Lecturer: Here is the problem. Tetraethoxysilane (TEOS), dilute in nitrogen, flows towards a disc turning at 300 rpm. The model gas has one uniform temperature, an assumed kinematic viscosity ν = 1.2 cm²/s and an assumed TEOS diffusivity D = 0.48 cm²/s. The disc consumes TEOS instantly, and the gas phase doesn't react. Find the mass-transfer coefficient k, defined by flux to the disc = k C∞, where C∞ is the concentration far away. First take the limit of large Schmidt number Sc = ν/D, then use the actual Sc.

Student: What about the flow?

Lecturer: It is steady, laminar and incompressible, above an infinite disc in gas that doesn't rotate far away. Let z be the height, ω the angular speed and ζ = z√(ω/ν). Kármán's similarity solution gives the axial velocity v_z = −√(νω) h(ζ). To the orders written,

near the disc (ζ ≤ 1):
h = aζ² − ζ³/3 + bζ⁴/6 − b²ζ⁵/30

farther out (ζ > 1), with x = exp(−cζ) and S = A² + B²:
h = c − 2(A/c)x + (S/2c³)x² − (AS/6c⁵)x³ + [S(17A² + B²)/288c⁷]x⁴

The given constants of that solution are a = 0.51023, b = 0.61592, c = 0.88447, A = 0.92486 and B = 1.20221. At ζ = 1 the two forms give 0.267 and 0.267.

Student: The rim moves faster than the centre. Surely k grows with radius.

Lecturer: Look at the inflow. The radial velocity is proportional to r, so its divergence doesn't depend on r. By continuity, neither does v_z. The boundary values, C = 0 at the disc and C = C∞ far away, don't depend on r either. So a concentration C(z) satisfies the whole problem, and the balance is

v_z dC/dz = D d²C/dz².

Student: Then integrate it.

Lecturer: Once gives

dC/dz = (dC/dz)₀ exp[−Sc Φ(ζ)], where Φ(ζ) = ∫₀^ζ h(s) ds.

The factor Sc comes from √(νω) · √(ν/ω)/D = ν/D. Integrating again from 0 to C∞ fixes the gradient at the disc. Since k = D(dC/dz)₀/C∞,

k = D√(ω/ν)/J, where J = ∫₀^∞ exp[−Sc Φ(ζ)] dζ.

There is no r in it, so k is the same at every radius.

Student: And where does the large Schmidt number enter?

Lecturer: In J. Put t = Sc^(1/3) ζ. Then

Sc Φ = at³/3 − t⁴/(12 Sc^(1/3)) + …

At fixed t, the terms after the first vanish as Sc → ∞. What remains is

J → Sc^(−1/3) ∫₀^∞ exp(−at³/3) dt = Γ(4/3) [3/(a Sc)]^(1/3).

Insert this and collect the powers of ν, which are −1/2 + 1/3 = −1/6:

k_L = [(a/3)^(1/3)/Γ(4/3)] D^(2/3) ν^(−1/6) ω^(1/2)
= 0.620 D^(2/3) ν^(−1/6) ω^(1/2).

That is the Levich coefficient.

Student: Those fractional powers look suspicious. Do the units work?

Lecturer: Count them. D^(2/3) brings cm^(4/3) s^(−2/3), ν^(−1/6) brings cm^(−1/3) s^(1/6), and ω^(1/2) brings s^(−1/2). The product is cm/s. Now the numbers:

ω = 2π × 300 per minute = 31.4 s⁻¹

k_L = 0.620 × (0.48 cm²/s)^(2/3) × (1.2 cm²/s)^(−1/6) × (31.4 s⁻¹)^(1/2)
= 2.07 cm/s.

Student: But Sc = 1.2 / 0.48 = 2.5. You can't call that large.

Lecturer: Agreed, so k_L is the limiting formula's value, and we still owe the answer for this gas. Go back to J before the limit. Integrating numerically with both forms of h gives J = 1.6, whereas the limiting expression gives 1.2. Therefore

k = D√(ω/ν)/J
= (0.48 cm²/s) × √(31.4 s⁻¹ / 1.2 cm²/s) / 1.6
= 1.5 cm/s.

Student: So the Levich formula overshoots?

Lecturer: Here, yes: k_L exceeds k by 34 percent. The limit kept the inflow growing as ζ², while the actual h levels off towards c. The weaker inflow leaves a thicker concentration layer and a smaller gradient at the disc.

The ratio k_L/k is plotted here against Sc, the only parameter it depends on, since the factor √ω cancels. It falls towards 1 as Sc grows, and this gas, at Sc = 2.5, lies well above that limit.

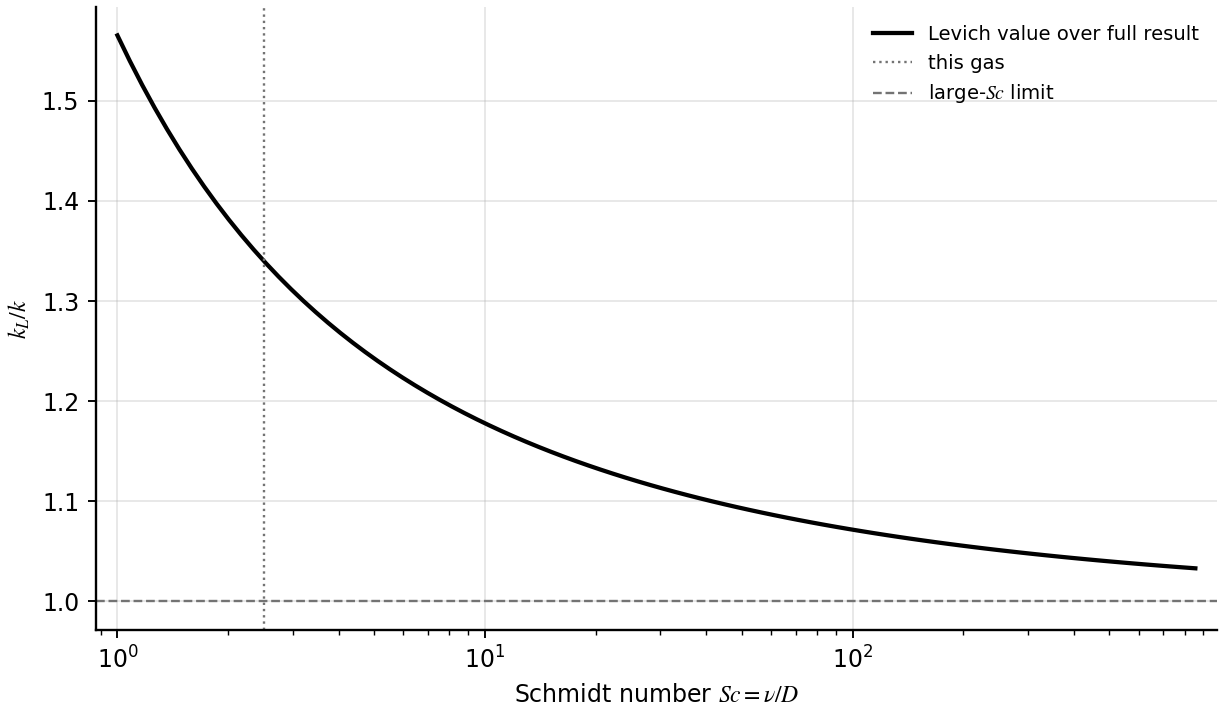

Student: Then I suppose the square-root law in ω is lost as well.

Lecturer: No. J depends on Sc, and Sc doesn't contain ω. At fixed ν and D, k = D√(ω/ν)/J still varies as √ω. Four times the speed doubles k.

Student: So what do I write down?

Lecturer: For this model gas at 300 rpm, k = 1.5 cm/s, independent of radius. The Levich limit gives 2.1 cm/s.